## Self-repulsion limit on unipolar ion delivery

Ions of one sign, carried by gas along an insulating tube to a process tool, drive each other apart by their own field. Two charged shells suffice to show the resulting limit: whatever density the emitter supplies, after a transit time $t$ the ion density is below $\varepsilon_0/(e\mu t)$.

### Premises and conventions

The ions are positive and singly charged, with $e>0$; for negative ions the field reverses and the densities obey the same equations. Relative to the gas, an ion drifts with velocity $\mu\mathbf E$, where the mobility $\mu$ is constant. The gas has permittivity $\varepsilon_0$ and an incompressible flow $\mathbf u$, so $\nabla\cdot\mathbf u=0$. Diffusion, ion reactions and sources within the gas are left out. Time starts when the ions leave the emitter.

For the tube model, three further premises hold:

- The gas moves at one axial speed $u$ throughout a tube of inner radius $R$.
- The ion column is long, axisymmetric and uniform along the axis. Its field is therefore radial.
- An ion that reaches the wall stays there. Wall charge and wall polarization are axisymmetric and uniform along the axis, so by Gauss's law they produce no field inside the tube.

### The general statement

The ion velocity is $\mathbf v=\mathbf u+\mu\mathbf E$, and the number of ions is conserved in the gas:

$$\frac{\partial n}{\partial t}+\nabla\cdot(n\mathbf v)=0 .$$

Following an ion along its path gives

$$\frac{dn}{dt}=-n\,\nabla\cdot\mathbf v=-\mu n\,\nabla\cdot\mathbf E=-\frac{e\mu}{\varepsilon_0}\,n^2 .$$

The last step is Gauss's law in the gas. Charges on the wall or on electrodes can change $\mathbf E$ and the path, but they do not enter its divergence inside the gas. Separating variables and integrating from the initial density $n_0$ on that path gives

$$\frac1{n(t)}=\frac1{n_0}+\frac{e\mu t}{\varepsilon_0},\qquad
n(t)=\frac{n_0}{1+t/\tau},\qquad \tau=\frac{\varepsilon_0}{e\mu n_0}.$$

Since $1/n_0>0$,

$$n(t)<n_{\lim}(t)=\frac{\varepsilon_0}{e\mu t}.$$

The cloud need not be uniform: $n_0$ is the starting density on the path in question. If it is uniform at the start, all paths share one $n_0$, and the density stays uniform wherever ions starting in the cloud are found.

### The smallest model: two shells

Replace the column by two thin coaxial shells with radii $r_1<r_2$, each carrying the charge $\lambda$ per unit length. Each shell moves as a whole, driven by the mean field on its own charge.

Within a thin shell, the enclosed charge rises from the value just inside to the value just outside. Averaged over the shell's charge, half of its own $\lambda$ counts as enclosed. The inner shell therefore sees $\lambda/2$ and the outer one $3\lambda/2$:

$$\frac{dr_1}{dt}=\frac{\mu}{2\pi\varepsilon_0r_1}\,\frac{\lambda}{2},\qquad
\frac{dr_2}{dt}=\frac{\mu}{2\pi\varepsilon_0r_2}\,\frac{3\lambda}{2}.$$

Multiplying each equation by twice its radius makes the squared radii grow linearly:

$$r_1^2(t)=r_1^2(0)+\frac{\mu\lambda t}{2\pi\varepsilon_0},\qquad
r_2^2(t)=r_2^2(0)+\frac{3\mu\lambda t}{2\pi\varepsilon_0}.$$

The outer squared radius grows faster, so the shells do not cross.

Assign to the annulus between them the outer half of shell 1 and the inner half of shell 2. Its charge per unit length is $\lambda$, and its mean ion density is

$$n=\frac{\lambda}{e\pi\,(r_2^2-r_1^2)} .$$

Subtracting the two solutions gives

$$\frac1{n(t)}=\frac{e\pi\,[r_2^2(0)-r_1^2(0)]}{\lambda}+\frac{e\mu t}{\varepsilon_0}
=\frac1{n_0}+\frac{e\mu t}{\varepsilon_0}.$$

This is the general law, with no discretization error in the density, for as long as both shells are in the gas. The reason is Gauss's law in integrated form: the annulus keeps its charge $\lambda$, while its area grows at the rate $\mu\lambda/\varepsilon_0$.

To represent a uniform column of initial radius $a_0$, place each shell at the radius that halves the charge it stands for:

$$r_1^2(0)=\frac{a_0^2}{4},\qquad r_2^2(0)=\frac{3a_0^2}{4},\qquad
\lambda=\frac{e\pi a_0^2n_0}{2}.$$

The initial squared radii and their growth rates both have the ratio $1:3$, so this ratio persists. The shells keep their places in a column of radius

$$a(t)=a_0\sqrt{1+t/\tau}.$$

### Numbers for a tube

Take a model tube of length $L=$ 0.5 m and inner radius $R=$ 5 mm, with gas speed $u=$ 5 m/s and an assumed ion mobility $\mu=$ 1.5 cm²/(V s). The numerical results below belong to this model. The transit time is $t=L/u=$ 0.100 s, and the density limit is

$$n_{\lim}=\text{3.68 × 10⁶}\ \text{cm}^{-3}.$$

Start with $n_0=$ 10⁸ cm⁻³ and $a_0=$ 0.5 mm. Each shell then carries $\lambda=$ 6.29 × 10⁻¹² C/m, and the dilution time is $\tau=$ 3.68 ms. During the transit the shell radii change as follows:

| Shell | Initial radius (mm) | Final radius (mm) |
|---|---:|---:|
| 1 | 0.250 | 1.33 |
| 2 | 0.433 | 2.30 |

The final radii give $n=$ 3.55 × 10⁶ cm⁻³. The general formula gives 3.55 × 10⁶ cm⁻³, the same density.

Now make the source denser at fixed $\lambda$ by compressing the initial column, so that $a_0^2\propto1/n_0$:

| $n_0$ (cm⁻³) | $a_0$ (mm) | $a(t)$ (mm) | $n(t)$ (cm⁻³) | $n(t)/n_{\lim}$ |
|---:|---:|---:|---:|---:|
| 10⁷ | 1.58 | 3.05 | 2.69 × 10⁶ | 0.731 |
| 10⁸ | 0.5 | 2.65 | 3.55 × 10⁶ | 0.964 |
| 10⁹ | 0.158 | 2.61 | 3.67 × 10⁶ | 0.996 |

All three columns remain clear of the wall. As $a_0\to0$ at fixed $\lambda$, the initial density grows without bound, while the delivered density tends to $n_{\lim}$ from below.

The ion density $n(t)$ is plotted against the time since emission for the three initial densities in the table, together with $n_{\lim}(t)$, at the fixed mobility $\mu=$ 1.5 cm²/(V s). Each curve stays below the limit and approaches it, the densest source first. The initial densities span a factor of 100, but at the end of the transit, at 100 ms, the highest and lowest densities differ only by a factor of 1.36.

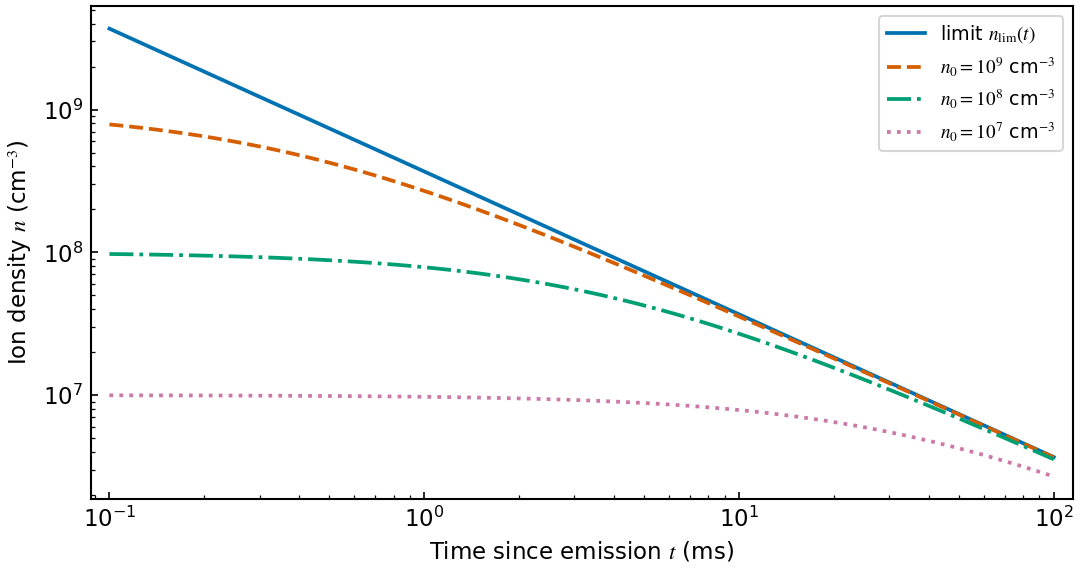

### More charge than the tube can hold

A stronger emitter can also supply more charge per unit length, until the column meets the wall. Divide the initial charge per unit length $\Lambda_0$ into $N$ equal shells, each with $\lambda_N=\Lambda_0/N$, numbered from the axis. Shell $k$ encloses $k-1$ complete shells and half of its own charge, so

$$r_k^2(t)=r_k^2(0)+\left(k-\tfrac12\right)\frac{\mu\lambda_Nt}{\pi\varepsilon_0}.$$

The growth rate rises with $k$, so the order of the shells persists. Shells farther out exert no field on shell $k$, whether they are in the gas or on the wall. The solution thus holds until shell $k$ itself reaches the wall.

Let $k$ now denote the outermost shell still in the gas at time $t$. From $r_k(t)<R$ and $r_k^2(0)>0$ follows

$$k\lambda_N<\Lambda_{\lim}+\frac{\lambda_N}{2},\qquad
\Lambda_{\lim}=\frac{\pi R^2\varepsilon_0}{\mu t}.$$

The left side is the charge per unit length that remains. The term $\lambda_N/2$ comes from the coarse division and vanishes as $N\to\infty$ at fixed $\Lambda_0$. What remains is the general density limit multiplied by $e\pi R^2$.

For a uniform initial column, $r_k^2(0)=(k-\tfrac12)a_0^2/N$. The surviving shells are those with

$$k-\frac12<\frac{N R^2}{a_0^2(1+t/\tau)} .$$

Once the continuous column has reached the wall, it retains $e\pi R^2n(t)$ per unit length. In units of $\lambda_N$ this is the right side of the inequality. The number of surviving shells is that value rounded to a whole number, so the shell model differs from the continuum by at most $\lambda_N/2$.

Take $n_0=$ 10⁹ cm⁻³ with $a_0=$ 0.5 mm. The continuous column would expand to 8.25 mm in open gas, so the tube wall intercepts part of it.

| Shells at start | Shells left | Remaining charge / $\Lambda_{\lim}$ |
|---:|---:|---:|
| 2 | 1 | 1.36 |
| 20 | 7 | 0.950 |
| 200 | 73 | 0.991 |
| continuum | – | 0.996 |

With two shells, the remaining charge exceeds $\Lambda_{\lim}$, but it stays below $\Lambda_{\lim}+\lambda_2/2$. The excess belongs to the coarse count of whole shells. It does not contradict the local density law, which needs two shells in the gas to define an annulus.

### The deliverable current

The field has no axial component, so the ion current through a cross-section is the remaining charge per unit length times $u$. In the continuum, with $t=L/u$,

$$I<I_{\lim}=u\Lambda_{\lim}=\frac{\pi\varepsilon_0R^2u^2}{\mu L}.$$

For the tube above, $I_{\lim}=$ 2.32 × 10⁻¹⁰ A. Doubling the gas speed raises the limit fourfold: the charge moves twice as fast, and it has half the time to disperse. Raising the emitter density leaves $I_{\lim}$ unchanged.

### Exercises

**1. Unequal shells.** Let the two shells carry $\lambda_1$ and $\lambda_2$ per unit length. Show that the density law is unchanged.

*Solution.* The annulus holds $(\lambda_1+\lambda_2)/2$. The enclosed charges that drive the shells are $\lambda_1/2$ and $\lambda_1+\lambda_2/2$, and their difference is also $(\lambda_1+\lambda_2)/2$. The area of the annulus therefore grows at the rate $\mu(\lambda_1+\lambda_2)/(2\varepsilon_0)$. Dividing by the number of ions per unit length, $(\lambda_1+\lambda_2)/(2e)$, gives $d(1/n)/dt=e\mu/\varepsilon_0$.

**2. Required gas speed.** What gas speed must be exceeded if the same tube is to deliver 10⁻⁹ A?

*Solution.* Solving $I<I_{\lim}$ for the speed gives

$$u>\sqrt{\frac{I\mu L}{\pi\varepsilon_0R^2}}=\text{10.4}\ \text{m/s}.$$

This condition is necessary for any initial density of the column.